Direct-logarithmic law for native oxide growth

Statement

Let an oxide film of thickness x grow at a rate that falls exponentially with thickness,

dx/dt = v₀ exp(−x/b), x(0) = x₀.

Then for all t ≥ 0

x(t) = x₀ + b ln[1 + (v₀t/b) exp(−x₀/b)].

With the crossover time

τ = (b/v₀) exp(x₀/b)

the law reads x(t) = x₀ + b ln(1 + t/τ). The thickness added between t and 10t rises with t and tends to b ln 10 as t → ∞.

Conventions and premises

The thickness x is the oxide volume per unit surface area. The clock starts at t = 0 with thickness x₀ ≥ 0, and ln is the natural logarithm. The decay length b > 0 and the rate v₀ > 0 are constant in time. The parameter v₀ is the value of the rate law at x = 0, so the rate at the start of the clock is

r₀ = v₀ exp(−x₀/b) = b/τ.

The film loses no oxide, and its thickness alone determines its growth rate in the given surroundings.

First derivation: time as a function of thickness

The rate is positive, so x increases with t and each thickness is passed once. Time can therefore be treated as a function of thickness, with

dt/dx = (1/v₀) exp(x/b).

Integration from x₀, where t = 0, to x gives

t = (1/v₀) ∫ exp(y/b) dy, with y from x₀ to x,

t = (b/v₀) [exp(x/b) − exp(x₀/b)].

The right side is zero at x = x₀, increases continuously and grows without bound as x → ∞. Each t ≥ 0 thus belongs to one thickness x ≥ x₀. Solving for the exponential gives

exp(x/b) = exp(x₀/b) + v₀t/b.

Taking exp(x₀/b) out of the right side gives

exp(x/b) = exp(x₀/b) [1 + (v₀t/b) exp(−x₀/b)].

The logarithm of both sides, multiplied by b, is the stated law.

Second derivation: power series in time

This route finds every time derivative of x at the start and sums the Taylor series. It neither inverts the relation between x and t nor integrates the rate law.

Step 1. The derivatives. Write r = dx/dt = v₀ exp(−x/b). The chain rule gives

dr/dt = −(1/b) v₀ exp(−x/b) dx/dt = −r²/b.

The claim is that for n = 1, 2, 3, …

dⁿx/dtⁿ = (−1)ⁿ⁻¹ (n−1)! rⁿ/bⁿ⁻¹.

For n = 1 this is the definition of r. If it holds for n, one more differentiation uses

d(rⁿ)/dt = n rⁿ⁻¹ (−r²/b) = −n rⁿ⁺¹/b

and yields (−1)ⁿ n! rⁿ⁺¹/bⁿ, which is the claim for n + 1. The claim is proved by induction.

Step 2. The series. The function v₀ exp(−x/b) is analytic in x. By Cauchy's theorem for analytic differential equations, the solution has a convergent Taylor series about t = 0. Its nth term is

(−1)ⁿ⁻¹ (n−1)! r₀ⁿ tⁿ/(n! bⁿ⁻¹) = b (−1)ⁿ⁻¹ (r₀t/b)ⁿ/n.

Since r₀/b = 1/τ, near t = 0

x(t) = x₀ + b [t/τ − (t/τ)²/2 + (t/τ)³/3 − …].

The bracket is the Taylor series of ln(1 + t/τ), so the law holds near t = 0.

Step 3. Extension to all later times. Because x does not decrease for t ≥ 0, the rate satisfies 0 < r ≤ r₀, and hence

x₀ ≤ x(t) ≤ x₀ + r₀t.

The thickness stays finite at every finite time, so the solution continues to all t ≥ 0. Cauchy's theorem applies again at each of these times and makes the solution analytic there. The function x₀ + b ln(1 + t/τ) is analytic for t > −τ. Two analytic functions that agree near one point of a common open interval agree on that whole interval. The law therefore holds for all t ≥ 0.

The increment per decade

The thickness added between t and 10t is

x(10t) − x(t) = b ln[(τ + 10t)/(τ + t)].

Subtracting this from b ln 10 gives the shortfall

b ln 10 − [x(10t) − x(t)] = b ln[1 + 9τ/(τ + 10t)].

The shortfall is positive, decreases with t and tends to zero. The increment per decade therefore approaches b ln 10 from below.

Let ε be a fraction between 0 and 1. The shortfall equals ε b ln 10 when 1 + 9τ/(τ + 10t) = 10^ε, that is, at

t_ε = (τ/10) [9/(10^ε − 1) − 1].

Each decade that starts at t_ε or later adds at least (1 − ε) b ln 10.

The effect of a larger v₀

Compare two films with equal x₀ and b. The first has the rate parameter v₀, the second κv₀ with κ > 1. The law contains v₀ and t through their product, so the second film has at time t the thickness that the first has at time κt. With s = t/τ, where τ belongs to the first film, the second film is thicker by

Δ(t) = b ln[(1 + κs)/(1 + s)].

Its derivative with respect to s is

dΔ/ds = b(κ − 1)/[(1 + κs)(1 + s)] > 0.

The difference thus grows from zero at t = 0 towards b ln κ. A larger v₀ shortens the crossover time by the factor κ and leaves the limiting increment b ln 10 unchanged.

Worked case: a model of heavily phosphorus-doped Si(100) in room air

The model lets doping act through v₀ alone. The heavily doped surface has an assumed v₀ of 4 × 10⁻⁴ nm/s, and a lightly doped reference surface has an assumed v₀ of 8 × 10⁻⁵ nm/s, so κ = 5.0. Both surfaces have an assumed decay length b = 0.15 nm and an assumed initial thickness x₀ = 0.2 nm. The numbers below are results of this model.

The crossover time is 1420 s for the heavily doped surface and 7110 s for the reference. The law gives these thicknesses:

t = 1000 s: heavily doped 0.280 nm, reference 0.220 nm
t = 10000 s: heavily doped 0.512 nm, reference 0.332 nm
t = 100000 s: heavily doped 0.840 nm, reference 0.607 nm
t = 1000000 s: heavily doped 1.18 nm, reference 0.943 nm

On the heavily doped surface the three successive decades add 0.233 nm, 0.328 nm and 0.343 nm. The limit b ln 10 is 0.345 nm. For ε = 0.05 the formula for t_ε gives 1.04 × 10⁴ s on this surface.

At the last time in the list the heavily doped surface carries 0.241 nm more oxide than the reference. The limiting difference b ln κ is 0.241 nm.

The time to reach a chosen thickness follows from the integrated relation of the first derivation. A thickness of 1.0 nm takes 2.93 × 10⁵ s on the heavily doped surface and 1.47 × 10⁶ s on the reference. The ratio of these times is κ, because the bracket in that relation is the same for both surfaces.

Both thickness curves start nearly flat, bend upwards around their crossover times τ (vertical lines) and approach straight lines on the logarithmic time axis. They show the law for the heavily doped surface with v₀ = 4 × 10⁻⁴ nm/s and the reference with v₀ = 8 × 10⁻⁵ nm/s, both for b = 0.15 nm and x₀ = 0.2 nm. The reference curve is the heavily doped one shifted to later times by the factor κ = 5.0.

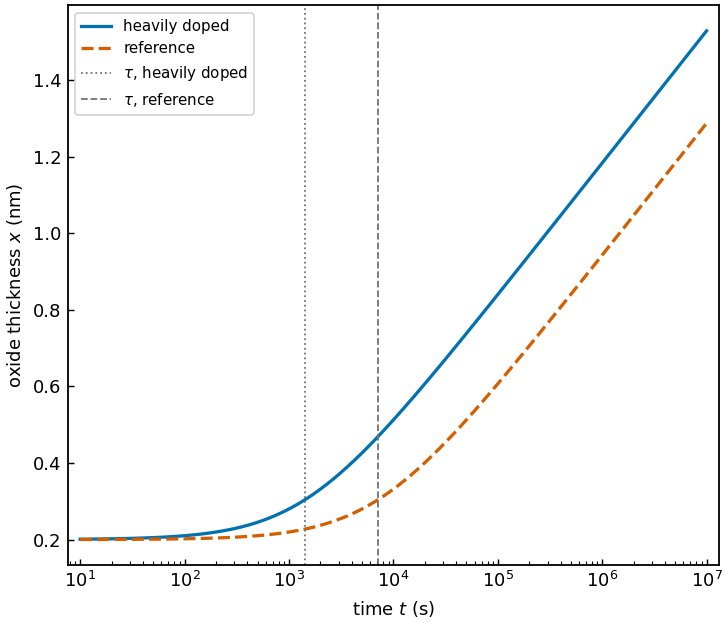

What each route assumes

Both routes assume the exponential rate law over the whole range of thickness passed, a constant b and a known initial thickness.

The first route needs a rate that is positive and continuous in x, so that time can be integrated over thickness. Its first step holds for any such rate f(x), with t = ∫ dy/f(y) from x₀ to x. The exponential form enters when the integral is evaluated. The route also admits a rate parameter v₀(t) that is positive and continuous and changes with the surroundings. Separation of the variables then gives

exp(x/b) = exp(x₀/b) + (1/b) ∫ v₀(t′) dt′, with t′ from 0 to t.

The product v₀t is replaced by the time integral of v₀.

The second route needs a rate that is analytic in x, because it represents the solution by its Taylor series and continues it by the identity theorem. It also needs a constant v₀. If v₀ varies differentiably with time, differentiating ln r = ln v₀ − x/b gives

dr/dt = −r²/b + (r/v₀) dv₀/dt.

The added term changes the recursion for the derivatives, and the series of Step 2 no longer follows. With constant v₀ the added term vanishes, and both routes give the same law:

x(t) = x₀ + b ln[1 + (v₀t/b) exp(−x₀/b)].